# When does a rate catalogue for H on Si(001) obey detailed balance?

**Question**

I am writing a kinetic Monte Carlo catalogue for H on a small patch of Si(001) during gas-source epitaxy at 700 K. My model patch has two binding sites, A on the terrace and B at a step edge. It can be empty (state 0), hold one H at A (state A), hold one H at B (state B), or hold two H (state D). I treat the interval between two Si incorporation events, so the patch itself stays fixed. A site gains or loses one H by exchange with the gas, and a single H can migrate between A and B.

All the parameters below are assumed values for the model. Releases and migrations have the rate $\nu e^{-E/k_BT}$ with $\nu$ = 10¹³ s⁻¹.

| Process | Parameter | Value |
|---|---|---|
| attachment at A | rate $a_A$ | 1.0 s⁻¹ |
| attachment at B | rate $a_B$ | 0.5 s⁻¹ |
| release from A | barrier $g_A$ | 1.8 eV |
| release from B | barrier $g_B$ | 2.0 eV |
| migration A → B | barrier $m_{AB}$ | 1.6 eV |
| migration B → A | barrier $m_{BA}$ | 1.9 eV |
| release when both sites are filled | added barrier $w$ | 0.05 eV |

The attachment rates do not depend on whether the other site is filled. The gas is one reservoir with a fixed temperature and a fixed chemical potential of H, so I want a stationary state without net circulation.

I have read that this requires the product of forward rates to equal the product of reverse rates around every closed cycle of states. Why is that necessary, and why is it enough? My loop 0 → A → D → B → 0 passes the test. Am I done?

---

**Answer**

You are not done: your square passes, but two triangles fail. I first prove the condition in two ways and then repair the catalogue.

## The statement

Let the catalogue have finitely many states. The constant rate from $i$ to $j$ is $k_{ij}$, summed over all channels that join the two states. Two premises enter:

- **Reversible transitions:** $k_{ij}>0$ exactly when $k_{ji}>0$. Such a pair of states is called an edge.
- **Irreducibility:** every state can be reached from every other along edges.

Detailed balance means that there is a distribution $\pi$, with $\pi_i\ge 0$ and $\sum_i\pi_i=1$, such that

$$\pi_i k_{ij}=\pi_j k_{ji}\quad\text{for all } i,j. \tag{1}$$

Summing (1) over $i$ gives equal gain and loss for state $j$, so $\pi$ is stationary. It is also positive. If one $\pi_i$ were zero, (1) would make its neighbours zero, then their neighbours, and finally every state, against the normalisation.

A cycle $c$ is a sequence of $n\ge 3$ distinct states $i_0,i_1,\dots,i_{n-1}$, with consecutive states joined by edges and $i_n=i_0$. The claim is that (1) has a solution if and only if every cycle satisfies

$$\prod_{m=0}^{n-1}k_{i_m i_{m+1}}=\prod_{m=0}^{n-1}k_{i_{m+1}i_m}. \tag{2}$$

## Derivation 1: build the distribution along paths

**Detailed balance implies (2).** Write (1) for each edge of a cycle and multiply the $n$ equations:

$$\prod_m \pi_{i_m}\prod_m k_{i_m i_{m+1}}=\prod_m \pi_{i_{m+1}}\prod_m k_{i_{m+1}i_m}.$$

Both products of $\pi$ contain each state of the cycle once. They are equal and positive, so they cancel, and (2) remains.

**(2) implies detailed balance.** For a walk $\gamma$ through the states $j_0,j_1,\dots,j_\ell$ along edges, define

$$R(\gamma)=\prod_{m=0}^{\ell-1}\frac{k_{j_m j_{m+1}}}{k_{j_{m+1}j_m}}.$$

A walk of length zero has $R=1$. Joining two walks multiplies their values of $R$, and reversing a walk inverts its value.

*Step 1: every closed walk has $R=1$.* A closed walk may visit states repeatedly, while (2) speaks of distinct states. Follow the walk until a state is met for the second time. The section between the two visits repeats no other state, so it is one of two things:

- a step and its immediate reversal, $i\to j\to i$, for which the two ratios cancel;
- a cycle, for which (2) gives $R=1$.

Cut this section out. The remaining walk is closed, shorter, and has the same $R$. After finitely many cuts its length is zero, so $R=1$.

*Step 2: the path does not matter.* Fix a reference state $r$. If $\gamma$ and $\gamma'$ both lead from $r$ to $i$, then $\gamma$ followed by the reversed $\gamma'$ is a closed walk. Step 1 gives $R(\gamma)/R(\gamma')=1$. Each state therefore has one well-defined weight

$$w_i=R(\text{any walk from } r \text{ to } i),\qquad w_r=1.$$

Irreducibility ensures that such a walk exists.

*Step 3: the weights balance.* Let $i$ and $j$ be joined by an edge. Extend a walk from $r$ to $i$ by the step $i\to j$:

$$w_j=w_i\,\frac{k_{ij}}{k_{ji}}\quad\Longrightarrow\quad w_i k_{ij}=w_j k_{ji}.$$

For pairs without an edge both sides of (1) are zero. The sum of finitely many positive weights is finite, so

$$\pi_i=\frac{w_i}{\sum_j w_j} \tag{3}$$

is a distribution that satisfies (1). This completes the first proof. $\blacksquare$

## Derivation 2: start from the stationary currents

This route does not construct $\pi$. By the Perron–Frobenius theorem, a finite irreducible catalogue has exactly one stationary distribution $\pi$, and all $\pi_i$ are positive. The question is whether its net currents vanish.

Define the one-way flux and the net current

$$\varphi_{ij}=\pi_i k_{ij},\qquad J_{ij}=\varphi_{ij}-\varphi_{ji}.$$

Stationarity says that $\sum_j J_{ij}=0$ at each state. More generally, call $C$ a *circulation* if $C_{ij}=-C_{ji}$, if $C_{ij}=0$ wherever there is no edge, and if $\sum_j C_{ij}=0$ for every $i$. The currents $J$ form a circulation. So does the unit flow $C^{(c)}$ around a cycle $c$, which is $+1$ on each step along the cycle, $-1$ on the reversed steps and zero elsewhere.

**One identity.** For every circulation $C$, with sums over ordered pairs joined by edges,

$$\frac12\sum_{i,j}C_{ij}\ln\frac{\varphi_{ij}}{\varphi_{ji}}=\frac12\sum_{i,j}C_{ij}\ln\frac{k_{ij}}{k_{ji}}. \tag{4}$$

The left side minus the right side is

$$\frac12\sum_{i,j}C_{ij}(\ln\pi_i-\ln\pi_j)=\sum_i\ln\pi_i\sum_j C_{ij}=0,$$

where the antisymmetry of $C$ turns the second term into a copy of the first.

For $C=C^{(c)}$ the right side of (4) is the logarithm of the ratio of the two products in (2). Call it the affinity of the cycle:

$$X_c=\sum_{m=0}^{n-1}\ln\frac{k_{i_m i_{m+1}}}{k_{i_{m+1}i_m}}.$$

Condition (2) is the same as $X_c=0$.

**Detailed balance implies $X_c=0$.** A distribution that satisfies (1) is stationary, so by uniqueness it is $\pi$. Then $\varphi_{ij}=\varphi_{ji}$ on every edge, and the left side of (4) vanishes for every circulation. Choosing $C=C^{(c)}$ gives $X_c=0$.

**$X_c=0$ for all cycles implies detailed balance.** Now choose $C=J$. I first show that $J$ is a sum of cycle flows,

$$J=\sum_c b_c\,C^{(c)},\qquad b_c>0, \tag{5}$$

with finitely many terms, or none if $J=0$.

Suppose that some $J_{ij}>0$. State $j$ receives a positive current, so by $\sum_l J_{jl}=0$ it sends a positive current to some neighbour. Continue from there. Since there are finitely many states, one of them is eventually repeated. The steps between its first two visits form a cycle with a positive current on each edge. It has at least three states, because $J_{ij}$ and $J_{ji}$ cannot both be positive.

Let $b$ be the smallest current on this cycle and subtract $b\,C^{(c)}$ from $J$. The remainder is again a circulation. At least one edge has lost its current, and no edge without current has gained one. After finitely many subtractions nothing is left, which proves (5).

Insert (5) on the right side of (4):

$$\sigma\equiv\frac12\sum_{i,j}(\varphi_{ij}-\varphi_{ji})\ln\frac{\varphi_{ij}}{\varphi_{ji}}=\sum_c b_cX_c. \tag{6}$$

If all affinities vanish, then $\sigma=0$. The logarithm is increasing, so each term on the left is positive when $\varphi_{ij}\ne\varphi_{ji}$ and zero when they are equal. A sum of such terms vanishes only if every term does. Hence $\varphi_{ij}=\varphi_{ji}$ on every edge, which is (1). This completes the second proof. $\blacksquare$

## Your catalogue

**How many cycles to test.** Let the graph have $N$ states and $E$ edges. Choose a spanning tree, which has $N-1$ edges, and compute the weights $w_i$ along it. Each of the $E-N+1$ remaining edges closes one cycle through the tree. If that cycle balances, the edge obeys $w_ik_{ij}=w_jk_{ji}$, because $w_j/w_i$ is the value of $R$ along the tree from $i$ to $j$. These $E-N+1$ tests therefore establish detailed balance, and with it (2) for every other cycle.

You have four states and five edges, so two tests are needed. Take the two triangles that share the migration edge.

**The square.** For 0 → A → D → B → 0 the two products are

$$a_Aa_B\,\nu^2e^{-(g_A+w+g_B)/k_BT}\quad\text{and}\quad a_Ba_A\,\nu^2e^{-(g_B+w+g_A)/k_BT}.$$

They are equal whatever the parameters. The square contains no migration step, so it cannot test the migration barriers.

**The triangles.** For 0 → A → B → 0,

$$X=\ln\frac{a_A\,k_{AB}\,k_{B0}}{a_B\,k_{BA}\,k_{A0}}=\ln\frac{a_A}{a_B}+\frac{m_{BA}+g_A-m_{AB}-g_B}{k_BT}. \tag{7}$$

For A → B → D → A the forward steps are migration, attachment at A and release from B. The reverse steps are attachment at B, release from A and migration back. The added barrier $w$ occurs once in each direction and cancels, so this triangle has the same affinity $X$.

Your parameters give $X$ = 2.35. The forward product exceeds the reverse product by a factor of 10.5, and both triangles fail.

**The resulting circulation.** Let $J_1=J_{B0}$ and $J_2=J_{BD}$ be the currents around the two triangles. Balance at state B gives $J_{AB}=J_1+J_2$. Applying (4) with $C=J$ then yields

$$\sigma=J_1X+J_2X=J_{AB}X.$$

Detailed balance fails, so $\sigma>0$. Since $X>0$, the net migration current runs from A to B. Solving the four stationary equations gives $J_{AB}$ = 0.0177 s⁻¹ per patch. H enters at A, migrates to B and leaves from there on balance, although the model has one reservoir and nothing to drive such a loop.

**The repair.** Setting $X=0$ in (7) gives

$$m_{BA}-m_{AB}=g_B-g_A-k_BT\ln\frac{a_A}{a_B}.$$

The condition fixes the difference of the two migration barriers, not each one separately. If you keep $m_{AB}$, the reverse barrier must be $m_{BA}$ = 1.758 eV. The logarithm matters here: balancing the barriers while ignoring the unequal attachment rates would leave $X=\ln(a_A/a_B)$.

Your reverse barrier of 1.9 eV leaves a net migration current from A to B, whereas the repaired barrier of 1.758 eV brings it to zero. The plot shows $J_{AB}$ against $m_{BA}$ at 700 K, with all other parameters held at the values in your table. Below the repaired barrier the current changes sign and runs from B to A.

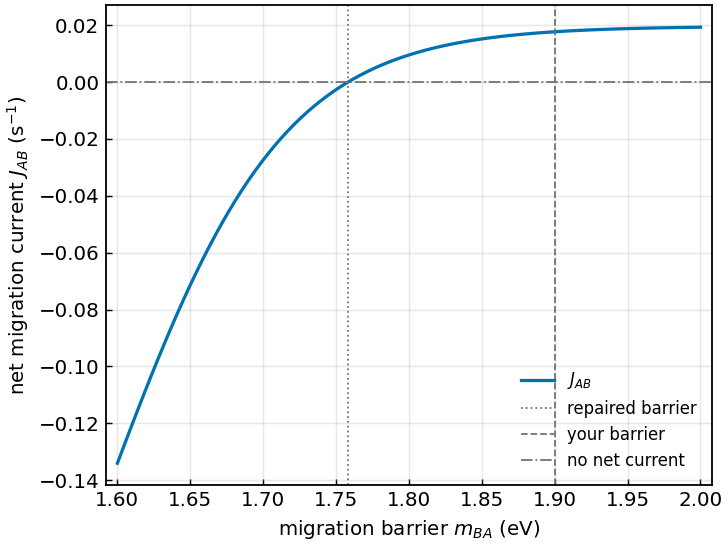

With the repaired barrier, (3) gives the stationary distribution from the reference state 0:

$$w_A=\frac{a_A}{k_{A0}},\qquad w_B=\frac{a_B}{k_{B0}},\qquad w_D=w_A\,\frac{a_B}{k_{DA}}.$$

| State | Probability, your catalogue | Probability, repaired |
|---|---|---|
| 0 | 0.0108 | 0.0246 |
| A | 0.00284 | 0.0224 |
| B | 0.326 | 0.309 |
| D | 0.660 | 0.644 |

These numbers belong to the model with your assumed parameters.

## What each route assumes

**Both routes** use constant rates, reversible transitions, irreducibility and a finite number of states. Both treat $k_{ij}$ as the total rate between two states. If channels $\alpha$ and $\beta$ join the same pair and each is to balance separately, then (1) for each channel also requires

$$\frac{k^{\alpha}_{ij}}{k^{\alpha}_{ji}}=\frac{k^{\beta}_{ij}}{k^{\beta}_{ji}}.$$

**Derivation 1** needs no theorem about stationary distributions, because it constructs one. Finiteness enters through the normalisation in (3). For countably many states the weights still exist and balance on every edge, but they give a distribution only if $\sum_iw_i$ converges. An infinite line of states with all nearest-neighbour rates equal shows the difference: it has no cycles, so (2) holds trivially, yet every $w_i=1$ and the sum diverges.

**Derivation 2** assumes the Perron–Frobenius theorem for the existence, uniqueness and positivity of $\pi$. It uses finiteness again when it splits the currents into cycles and rearranges the sums. In return, (6) links a failed test to the circulation it causes.

**Neither route uses temperature or energy.** Condition (2) guarantees balance with *some* distribution. Given (2), you can define $\Omega_i=-k_BT\ln w_i$ and obtain

$$\frac{k_{ij}}{k_{ji}}=e^{-(\Omega_j-\Omega_i)/k_BT}.$$

Thermodynamic consistency with a particular energy model asks for more. For a patch that exchanges H with a reservoir of chemical potential $\mu$, the differences $\Omega_i-\Omega_r$ must equal those of $G_i-\mu n_i$, where $G_i$ is the free energy of state $i$ and $n_i$ its number of H atoms. That is a separate check of $N-1$ differences, three for your patch.